## Collective conical intersections of dark states in a cavity

### Model and statement

Consider $N\ge 3$ molecules coupled to one cavity mode of photon energy $E_c$. Each molecule has two electronic states and one dimensionless nuclear coordinate $q_i$, which sets its vertical gap $\varepsilon_i$. We make the Born–Oppenheimer separation with the photon counted among the fast degrees of freedom. The nuclei are clamped, and the eigenvalues of the electron–photon Hamiltonian are the potential-energy surfaces.

The model contains no direct interaction between molecules, no permanent dipoles and no dipole self-energy. The coupling to the mode has rotating-wave form, with constants $g_i$ independent of the nuclear coordinates, so the number of excitations is conserved. Let $|0\rangle$ be the state with one photon and all molecules in the ground state, and $|i\rangle$ the state with molecule $i$ excited and no photon. In this basis the Hamiltonian is the arrowhead matrix

$$
H=\begin{pmatrix}
E_c&g_1&g_2&\cdots&g_N\\
g_1&\varepsilon_1&0&\cdots&0\\
g_2&0&\varepsilon_2&\cdots&0\\
\vdots&\vdots&\vdots&\ddots&\vdots\\
g_N&0&0&\cdots&\varepsilon_N
\end{pmatrix}. \tag{1}
$$

The sum of the ground-state potentials shifts all levels equally and has been dropped. The phases of the basis states are chosen to make the $g_i$ real, and **all $g_i$ are taken to be nonzero**. A state with no amplitude on $|0\rangle$ is called dark.

**Degeneracy rule.** An energy shared by $m$ of the gaps is an eigenvalue of multiplicity $m-1$, and every other eigenvalue is simple. Hence $H$ has a degenerate level if and only if three or more gaps coincide.

For the shape of the intersection, let molecules 1, 2 and 3 be equal, with $g_1=g_2=g_3=g$ and $\varepsilon_i=\varepsilon_0+\kappa q_i$, where $\kappa>0$. Introduce their mean coordinate $\bar q=(q_1+q_2+q_3)/3$ and the two orthonormal combinations

$$
Q_x=\frac{2q_1-q_2-q_3}{\sqrt6}=\rho\cos\varphi,\qquad
Q_y=\frac{q_2-q_3}{\sqrt2}=\rho\sin\varphi .
$$

The mean gap is $\bar\varepsilon=\varepsilon_0+\kappa\bar q$. Inverting these relations gives the deviations from it:

$$
\delta_i=\varepsilon_i-\bar\varepsilon=2w\cos\!\Big(\varphi-\frac{2\pi(i-1)}{3}\Big),\qquad w\equiv\frac{\kappa\rho}{\sqrt6}. \tag{2}
$$

The remaining molecules, $j>3$, are called spectators. Their gaps are held fixed and differ from $\bar\varepsilon$. The photon and the spectators will enter through the function

$$
R(E)=E-E_c-\sum_{j>3}\frac{g_j^2}{E-\varepsilon_j},\qquad R_0=R(\bar\varepsilon). \tag{3}
$$

**Cone.** The two levels that meet at $\rho=0$ are

$$
E_\pm=\bar\varepsilon\pm\frac{\kappa\rho}{\sqrt6}+O(\rho^2). \tag{4}
$$

They form a circular cone of the $E\otimes e$ Jahn–Teller type, whose slope contains neither $g$ nor $E_c$. Both derivations below are carried to second order, where these quantities first appear.

### First derivation: zeros of the secular function

For $E$ different from every gap, the molecular block of $E-H$ is diagonal and invertible. The Schur complement formula for the determinant gives

$$
D(E)=\det(E-H)=f(E)\prod_{i=1}^N(E-\varepsilon_i),\qquad
f(E)=E-E_c-\sum_{i=1}^N\frac{g_i^2}{E-\varepsilon_i}. \tag{5}
$$

After multiplying out, both sides are polynomials, so the identity extends to all $E$.

Let the distinct values among the gaps be $e_1<\dots<e_r$, with $e_k$ occurring $m_k$ times. Let $G_k^2>0$ be the sum of $g_i^2$ over the molecules with gap $e_k$. Then

$$
f(E)=E-E_c-\sum_{k=1}^r\frac{G_k^2}{E-e_k},\qquad
f'(E)=1+\sum_{k=1}^r\frac{G_k^2}{(E-e_k)^2}>0 .
$$

The $r$ poles cut the real axis into $r+1$ intervals. On each of them $f$ rises strictly from $-\infty$ to $+\infty$ and so has one simple zero. This accounts for $r+1$ simple eigenvalues, none equal to a gap.

At $E=e_k$ the product in (5) has a zero of order $m_k$. The function $f$ has a simple pole there, because its residue $-G_k^2$ does not vanish. Therefore $D$ has a zero of order $m_k-1$. The count is complete, since

$$
(r+1)+\sum_{k=1}^r(m_k-1)=N+1 .
$$

For a real symmetric matrix the order of a zero of $D$ equals the multiplicity of the level, and the degeneracy rule follows. In particular, two equal gaps pin a single level at their common value and produce no degeneracy.

To find the cone, put $x=E-\bar\varepsilon$. Equation (2) gives

$$
\sum_{i=1}^3\delta_i=0,\qquad \sum_{i<j\le3}\delta_i\delta_j=-3w^2,\qquad \delta_1\delta_2\delta_3=2w^3\cos3\varphi ,
$$

so that

$$
p(x)=\prod_{i=1}^3(x-\delta_i)=x^3-3w^2x-2w^3\cos3\varphi,\qquad p'(x)=3(x^2-w^2).
$$

The three equal molecules contribute $-g^2p'/p$ to $f$. Equation (5) becomes

$$
D=\big[R(\bar\varepsilon+x)\,p(x)-g^2p'(x)\big]\prod_{j>3}(E-\varepsilon_j). \tag{6}
$$

The spectator product does not vanish near $\bar\varepsilon$, so the levels there are the zeros of the bracket. Setting $x=wy$ and dividing by $w^2$ gives

$$
3g^2(y^2-1)=w\,R(\bar\varepsilon+wy)\,\big(y^3-3y-2\cos3\varphi\big). \tag{7}
$$

At $w=0$ the factor $g^2$ cancels and the roots are $y=\pm1$, which is (4). Both roots are simple, so by the implicit function theorem each continues to a power series $y=\pm1+y_1w+\dots$ The terms of order $w$ in (7) read

$$
\pm6g^2y_1=R_0\,(\mp2-2\cos3\varphi).
$$

Solving for $y_1$ and restoring $E=\bar\varepsilon+wy$, we obtain

$$
E_\pm=\bar\varepsilon\pm w-\frac{R_0\,w^2}{3g^2}\,(1\pm\cos3\varphi)+O(w^3). \tag{8}
$$

### Second derivation: dark subspace and degenerate perturbation theory

This route constructs the states and uses no determinant. For a vector $c_0|0\rangle+\sum_i c_i|i\rangle$ the eigenvalue equations are

$$
(E-E_c)\,c_0=\sum_i g_ic_i,\qquad (E-\varepsilon_i)\,c_i=g_ic_0 . \tag{9}
$$

Suppose first that $E$ equals none of the gaps. Then $c_i=g_ic_0/(E-\varepsilon_i)$, so the single number $c_0$ fixes the whole vector. The eigenspace has dimension at most one.

Suppose instead that $E$ equals the gaps of a set $S$ of $m\ge1$ molecules. For $i\in S$ the second equation reads $g_ic_0=0$, which forces $c_0=0$: every eigenvector at this energy is dark. For $i\notin S$ the same equation then gives $c_i=0$. What remains of (9) is one nontrivial linear condition on $m$ amplitudes,

$$
\sum_{i\in S}g_ic_i=0 .
$$

Its solutions form a space of dimension $m-1$. The two cases together prove the degeneracy rule.

For the three equal molecules write $H=H_0+V$, where $H_0$ is the matrix at $\rho=0$ and $V=\sum_{i=1}^3\delta_i|i\rangle\langle i|$. An orthonormal basis for their excitations is

$$
|d_x\rangle=\frac{2|1\rangle-|2\rangle-|3\rangle}{\sqrt6},\qquad
|d_y\rangle=\frac{|2\rangle-|3\rangle}{\sqrt2},\qquad
|B\rangle=\frac{|1\rangle+|2\rangle+|3\rangle}{\sqrt3}.
$$

The first two span the eigenspace of $H_0$ at $\bar\varepsilon$. The bright state $|B\rangle$ couples to the photon with strength $\sqrt3\,g$.

First-order degenerate perturbation theory requires the matrix of $V$ in the dark pair. With $\delta_1+\delta_2+\delta_3=0$ its elements are

$$
\begin{aligned}
\langle d_x|V|d_x\rangle&=\tfrac16(4\delta_1+\delta_2+\delta_3)=w\cos\varphi,\\
\langle d_y|V|d_y\rangle&=\tfrac12(\delta_2+\delta_3)=-w\cos\varphi,\\
\langle d_x|V|d_y\rangle&=(\delta_3-\delta_2)/\sqrt{12}=-w\sin\varphi .
\end{aligned}
$$

The effective Hamiltonian is therefore

$$
H_{\rm eff}=\bar\varepsilon\,\mathbb 1+\frac{\kappa}{\sqrt6}
\begin{pmatrix}Q_x&-Q_y\\-Q_y&-Q_x\end{pmatrix}. \tag{10}
$$

Permutations of the three molecules leave $H_0$ unchanged and form a group isomorphic to $C_{3v}$. The pairs $(d_x,d_y)$ and $(Q_x,Q_y)$ are built with the same coefficients, and both carry its two-dimensional irreducible representation. Equation (10) is thus the linear $E\otimes e$ Jahn–Teller Hamiltonian. Its eigenvalues are $\bar\varepsilon\pm w$, which is (4). The coupling $g$ is absent because neither $V$ nor the dark basis contains it.

The eigenvectors of (10) are

$$
|+\rangle=\cos\tfrac\varphi2\,|d_x\rangle-\sin\tfrac\varphi2\,|d_y\rangle,\qquad
|-\rangle=\sin\tfrac\varphi2\,|d_x\rangle+\cos\tfrac\varphi2\,|d_y\rangle .
$$

Each changes sign when $\varphi$ advances by $2\pi$, so a small loop around the apex carries a geometric phase $\pi$. Differentiation gives $\langle-|\partial_\varphi|+\rangle=-\tfrac12$. At leading order the non-adiabatic coupling is therefore azimuthal, with magnitude $1/(2\rho)$.

For the second order, note that $V$ connects the dark pair to $|B\rangle$ and to no other state outside the pair. From $\langle B|V|d_x\rangle=\sqrt2\,w\cos\varphi$ and $\langle B|V|d_y\rangle=\sqrt2\,w\sin\varphi$ it follows that

$$
\langle B|V|+\rangle=\sqrt2\,w\cos\tfrac{3\varphi}2,\qquad
\langle B|V|-\rangle=\sqrt2\,w\sin\tfrac{3\varphi}2 .
$$

The second-order shifts are $|\langle B|V|\pm\rangle|^2u_B$. Here $u_B=\langle B|u\rangle$, and $|u\rangle$ solves $(\bar\varepsilon-H_0)|u\rangle=|B\rangle$ in the orthogonal complement of the dark pair, where $\bar\varepsilon-H_0$ is invertible.

The $B$ component of this equation gives the photon amplitude $u_0=-1/(\sqrt3\,g)$. The spectator components give $u_j=g_ju_0/(\bar\varepsilon-\varepsilon_j)$. The photon component then reads $R_0u_0-\sqrt3\,g\,u_B=0$, whence

$$
u_B=-\frac{R_0}{3g^2}.
$$

Since $|\langle B|V|\pm\rangle|^2=w^2(1\pm\cos3\varphi)$, the shifts reproduce (8).

### What each route assumes

Both routes rest on the form (1), with one photon state and a diagonal molecular block, and on nonzero couplings. For the degeneracy rule neither needs equal molecules, linear gaps or small displacements. If some $g_i$ vanished, $|i\rangle$ would be an eigenstate by itself, and varying $\varepsilon_i$ could carry it through another level.

**The secular route** uses the nonzero couplings to keep every pole of $f$, and the real symmetry of $H$ to make $f$ monotonic and to identify root order with multiplicity. For the cone it needs $R$ to be analytic near $\bar\varepsilon$, which is the condition on the spectator gaps. It uses no eigenvectors, and it yields the energies without the geometric phase.

This route also shows the role of equal couplings. For unequal $g_1,g_2,g_3$ the bracket in (6) becomes $Rp-\sum_{i}g_i^2\prod_{j\ne i}(x-\delta_j)$, with $i,j\le3$. The term $Rp$ is cubic in the small quantities, so the first-order levels solve

$$
\sum_{i=1}^3g_i^2\prod_{j\ne i}(x-\delta_j)=0 .
$$

They depend on the ratios of the couplings but not on their common scale. The slope $\kappa/\sqrt6$ in (4) belongs to equal couplings.

**The perturbative route** uses the nonzero couplings to force $c_0=0$. For the cone it needs an isolated doublet: $\|V\|\le2w$ must be small compared with the distance from $\bar\varepsilon$ to the other eigenvalues of $H_0$. A spectator with gap $\bar\varepsilon$ would enlarge the dark space and invalidate the two-state projection. Permutation symmetry supplies the $E\otimes e$ classification, and the eigenvectors supply the phase and the non-adiabatic coupling.

In both routes the cone is an expansion in $\rho$ at fixed $g\neq0$, with linear gaps. By (8) the half gap is

$$
\frac{E_+-E_-}{2}=w\left[1-\frac{R_0\,w}{3g^2}\cos3\varphi\right]+O(w^3). \tag{11}
$$

The threefold warping term is small against the linear term in all directions when $|R_0|\,w\ll3g^2$.

### Four and five emitters

Now let all $N$ molecules be equal, with coupling $g$ and gaps $\varepsilon_0+\kappa q_i$. Making $m$ gaps coincide imposes $m-1$ conditions on the coordinates. The degeneracy rule then gives the following loci.

| Equal gaps | Degeneracy | Codimension | Loci for $N=4$ | Loci for $N=5$ |
|---|---|---|---|---|
| 3 | 2 | 2 | 4 | 10 |
| 4 | 3 | 3 | 1 | 5 |
| 5 | 4 | 4 | 0 | 1 |

The numbers of loci are the binomial coefficients $\binom Nm$. All the conical seams meet on the line $q_1=\dots=q_N$, where $N-1$ dark states are degenerate.

To split this multiplet, put $z=E-\varepsilon_0$ and $P(z)=\prod_{i=1}^N(z-\kappa q_i)$. Equation (5) becomes $D=(E-E_c)P-g^2P'$. When $z$ and the $\kappa q_i$ are small together, the first term is of order $N$ and the second of order $N-1$. The first-order levels are therefore the $N-1$ roots of

$$
P'(z)=0,
$$

again independent of $g$ and $E_c$. If $m$ molecules have the gap shift $\alpha$ and the other $n=N-m$ have the shift $\beta\ne\alpha$, then

$$
P'(z)=(z-\alpha)^{m-1}(z-\beta)^{n-1}\,\big[Nz-n\alpha-m\beta\big].
$$

There are $m-1$ levels at $\alpha$, $n-1$ at $\beta$, and one at $(n\alpha+m\beta)/N$. For $N=4$, a $2+2$ distortion splits the dark triplet completely, while a $3+1$ distortion leaves a doublet. For $N=5$, a $3+2$ distortion leaves a doublet and a $4+1$ distortion leaves a triplet.

For a numerical example on one seam, place the $N-3$ spectators at $\bar\varepsilon+\Delta$. Equation (3) gives

$$
\frac{R_0}{3g^2}=\frac{\bar\varepsilon-E_c}{3g^2}+\frac{N-3}{3\Delta}. \tag{12}
$$

Take a model with the assumed parameters $\kappa$ = 100 meV, $\bar\varepsilon-E_c$ = 50 meV and $\Delta$ = 40 meV, and an assumed coupling $g$ of either 25 or 100 meV. At $\rho$ = 0.02 and $\varphi=0$ the half gaps, in meV, are as follows.

| $N$ | $g$ (meV) | Linear cone (4) | Second order (11) | Diagonalisation of (1) |
|---|---|---|---|---|
| 4 | 25 | 0.8165 | 0.7932 | 0.7921 |
| 4 | 100 | 0.8165 | 0.8098 | 0.8096 |
| 5 | 25 | 0.8165 | 0.7876 | 0.7861 |
| 5 | 100 | 0.8165 | 0.8043 | 0.8038 |

The largest deviation from the diagonalisation is 3.9% for the linear cone and 0.19% for (11). Increasing $g$ suppresses the detuning term in (12) and leaves the spectator term unchanged. In the limit of large $g$ the warping is therefore small when $(N-3)\,w\ll3|\Delta|$, and the region occupied by the circular three-molecule cone shrinks as the seam approaches the $(N-1)$-fold degeneracy at $\Delta=0$.

The expansion (11) of the half gap is compared below with the linear cone (4) and with the diagonalisation of (1) along $\varphi=0$, for $N=5$, $\kappa$ = 100 meV, $\bar\varepsilon-E_c$ = 50 meV and $\Delta$ = 40 meV. All curves leave the apex with the same slope $\kappa/\sqrt6$, and the coupling shows only in how they bend below the linear cone. Raising $g$ from 25 to 100 meV reduces the bending but does not remove it, because the spectator term in (12) remains.

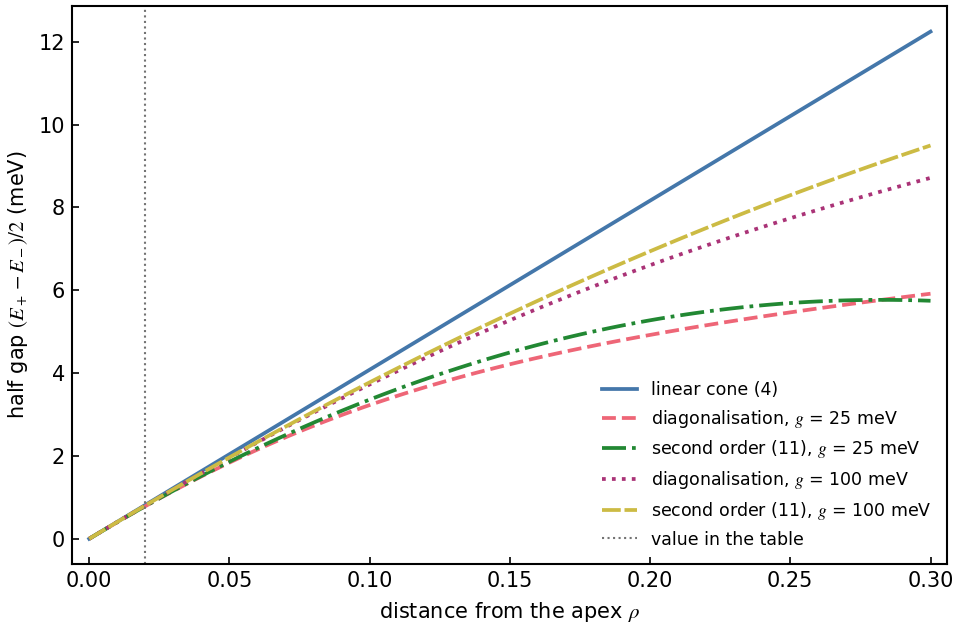

